# Critical thickness for losing the built-in electron layer of an In₂O₃-like film

A surface that pins the Fermi level above the conduction edge fills a film with electrons without any gate voltage. Confinement raises the subbands, and below a critical thickness $t_c$ the lowest one lies above the Fermi level. This page derives $t_c$, shows that band bending does not shift it, and then finds a thickness that guarantees the film is normally-off at finite temperature.

## Premises and conventions

The film occupies $0<z<t$. Energies are measured from the bulk conduction edge at the free surface $z=0$, and $e>0$ is the elementary charge.

1. **Pinning.** Surface states at $z=0$ hold the Fermi level at $E_F=E_N>0$. They supply the positive charge that balances the electrons in the film.
2. **Gate side.** The interface $z=t$ adjoins the gate insulator. Zero gate voltage is defined as the voltage at which the field at this interface vanishes.
3. **Charge.** The film contains no charge other than conduction electrons of density $n(z)\ge 0$. Its permittivity is $\varepsilon$. The electrons interact through the electrostatic mean field.
4. **Band.** There is one isotropic, spin-degenerate conduction band with
$$E(1+aE)=X,\qquad X=\frac{\hbar^2k^2}{2m},\qquad a>0.$$
Here $m$ is the band-edge mass, since $E\to X$ as $k\to0$.
5. **Hard walls.** The envelope function vanishes at $z=0$ and $z=t$.

The film is in equilibrium, so $E_F$ is the same throughout it.

## Step 1: subbands of a flat film

Solving premise 4 for the root that vanishes at $X=0$ gives
$$E=\epsilon(X)=\frac{\sqrt{1+4aX}-1}{2a},$$
which increases with $X$.

The envelopes that satisfy the hard walls are $\sin(j\pi z/t)$ with $j=1,2,\dots$, so $k_z=j\pi/t$. For in-plane wavevector $k_\parallel$,
$$X=\frac{\hbar^2}{2m}\left(\frac{j^2\pi^2}{t^2}+k_\parallel^2\right).$$
Each subband has its minimum $E_j$ at $k_\parallel=0$:
$$E_j(1+aE_j)=\frac{\hbar^2\pi^2j^2}{2mt^2}.$$
The lowest minimum is $E_1$.

## Step 2: the critical thickness

All subbands lie above the Fermi level if $E_1>E_N$. Because $E(1+aE)$ increases for $E>0$, this is equivalent to
$$\frac{\hbar^2\pi^2}{2mt^2}>E_N(1+aE_N).$$
Solving for the thickness gives $t<t_c$ with

$$\boxed{t_c=\frac{\pi\hbar}{\sqrt{2mE_N(1+aE_N)}}}$$

The denominator grows with $E_N$. Lowering the pinning level therefore raises $t_c$, so a thicker film can be emptied.

## Step 3: band bending leaves $t_c$ unchanged

Electrons in the film bend the conduction edge. Let $U(z)$ be its shift, with $U(0)=0$ by pinning and $U'(t)=0$ by premise 2. Poisson's equation for the potential energy of an electron is
$$U''=-\frac{e^2n}{\varepsilon}.$$
Integrating from $z$ to $t$,
$$U'(z)=\frac{e^2}{\varepsilon}\int_z^t n(z')\,dz'\ge0 .$$
Hence $U\ge0$. With the sheet density $n_s=\int_0^t n\,dz$, a second integration also gives
$$0\le U(z)\le \frac{e^2n_st}{\varepsilon}.\tag{1}$$

At each $k_\parallel$ the Hamiltonian is $\epsilon(\hat X)+U$, where $\hat X$ is the kinetic operator with hard walls. By the min–max theorem, adding $U\ge0$ cannot lower any of its ordered levels. At zero temperature two cases follow.

- **$t\le t_c$:** The flat-film levels start at or above $E_N$, and $U$ cannot bring them down. The film is empty, so $n=0$ and $U=0$.
- **$t>t_c$:** Suppose the film were empty. Then $U=0$, and the flat-film result gives $E_1<E_N$. States below the Fermi level would be unoccupied, which is a contradiction. The film therefore contains electrons.

Under the stated premises, $t_c$ thus separates a film with a degenerate electron layer from an empty one at $T=0$, with band bending included.

## Step 4: normally-off at finite temperature

At $T>0$ the Fermi function has a tail, so "off" needs a density criterion. Call the film normally-off if $n_s\le n_{\rm off}$ at zero gate voltage.

**Density of a flat film.** With two spins, subband $j$ has $k_\parallel^2/(2\pi)$ states per area inside the circle of radius $k_\parallel$. Expressing $k_\parallel^2$ through $E$ and differentiating gives the density of states
$$g(E)=g_0(1+2aE),\qquad g_0=\frac{m}{\pi\hbar^2},\qquad E>E_j .$$
With $f(E)=[1+e^{(E-E_N)/k_BT}]^{-1}$, the flat-film density is
$$n_{\rm flat}=\sum_{j\ge1}N(E_j),\qquad N(E_j)=g_0\int_{E_j}^\infty(1+2aE)f(E)\,dE .$$
Step 3 showed that $U$ cannot lower a level, and $f$ decreases with energy. Therefore $n_s\le n_{\rm flat}$.

**An upper bound.** The subband equation gives $E_j\ge jE_1$, because
$$j^2E_1(1+aE_1)-jE_1(1+ajE_1)=j(j-1)E_1\ge0 .$$
The integral $N$ decreases as its lower limit rises, so $N(E_j)\le N(jE_1)$. Using $f(E)\le e^{(E_N-E)/k_BT}$ and integrating,
$$N(jE_1)\le g_0k_BT\,[1+2a(jE_1+k_BT)]\,e^{(E_N-jE_1)/k_BT}.$$
For $j\ge1$ the bracket is at most $j[1+2a(E_1+k_BT)]$. The series $\sum_{j\ge1} jq^j=q/(1-q)^2$ with $q=e^{-E_1/k_BT}$ then yields
$$n_s\le g_0k_BT\,\frac{1+2a(E_1+k_BT)}{(1-e^{-E_1/k_BT})^2}\,e^{(E_N-E_1)/k_BT}.\tag{2}$$

Setting the right side equal to $n_{\rm off}$ fixes an energy $E_1=E_{\rm off}$. The corresponding thickness is
$$t_{\rm off}=\frac{\pi\hbar}{\sqrt{2mE_{\rm off}(1+aE_{\rm off})}} .$$
A film of this thickness is normally-off. So is every thinner film, because thinning raises all $E_j$ and lowers $n_{\rm flat}$.

**A test at $t_c$.** Suppose a film with $t=t_c$ had $n_s\le n_{\rm off}$. By (1), its levels would then lie at most
$$\delta=\frac{e^2n_{\rm off}t_c}{\varepsilon}$$
above the flat-film levels. Keeping the lowest subband and using $g\ge g_0$, with $E_1=E_N$,
$$n_s\ge g_0\int_{E_N}^{\infty}f(E+\delta)\,dE=g_0k_BT\ln\!\left(1+e^{-\delta/k_BT}\right)\equiv n_{\rm low}.\tag{3}$$
If $n_{\rm low}>n_{\rm off}$, the supposition contradicts itself, and the film at $t_c$ is not normally-off.

## Numerical illustration: pinning lowered to 0.2 eV

Consider a model of an oxygen-annealed In₂O₃ film with $E_N=$ 0.2 eV at 300 K. The film parameters are assumed: $m=$ 0.2 $m_e$ (with $m_e$ the free-electron mass), $a=$ 0.5 eV$^{-1}$ and relative permittivity 9. The off criterion is set to $n_{\rm off}=$ 10¹⁰ cm$^{-2}$. The results belong to this model.

**Critical thickness.** The pinning level corresponds to
$E_N(1+aE_N)=$ 0.220 eV, so the boxed formula gives

$t_c=$ **2.92 nm**.

**Is the film off at $t_c$?** Under the off criterion, the level shift is at most $\delta=$ 0.588 meV. Equation (3) then gives $n_{\rm low}=$ 1.47 × 10¹² cm$^{-2}$. This exceeds $n_{\rm off}$, so a film of thickness $t_c$ is not normally-off at this temperature.

**Thickness that guarantees the off state.** Setting the bound (2) equal to $n_{\rm off}$ gives $E_{\rm off}=$ 0.347 eV. The lowest subband then lies 0.147 eV above the Fermi level, and

$t_{\rm off}=$ **2.15 nm**.

In this model, thinning the film to $t_c$ removes the degenerate layer at $T=0$. Thinning it further to $t_{\rm off}$ ensures that the density at 300 K also meets the normally-off criterion.

The gap between $t_c$ and $t_{\rm off}$ narrows as the pinning level rises. Both thicknesses are plotted against $E_N$ for $m=$ 0.2 $m_e$ and $a=$ 0.5 eV$^{-1}$, with $t_{\rm off}$ taken at 300 K and $n_{\rm off}=$ 10¹⁰ cm$^{-2}$. A film between the curves is empty at $T=0$, but the bound (2) does not guarantee that it is normally-off at 300 K.

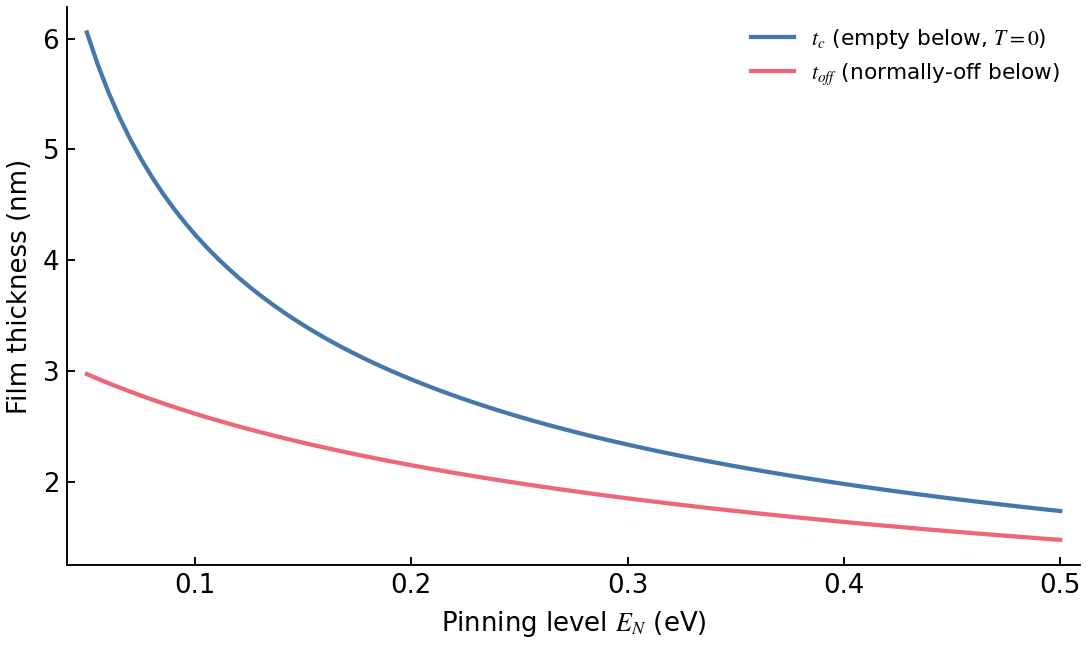

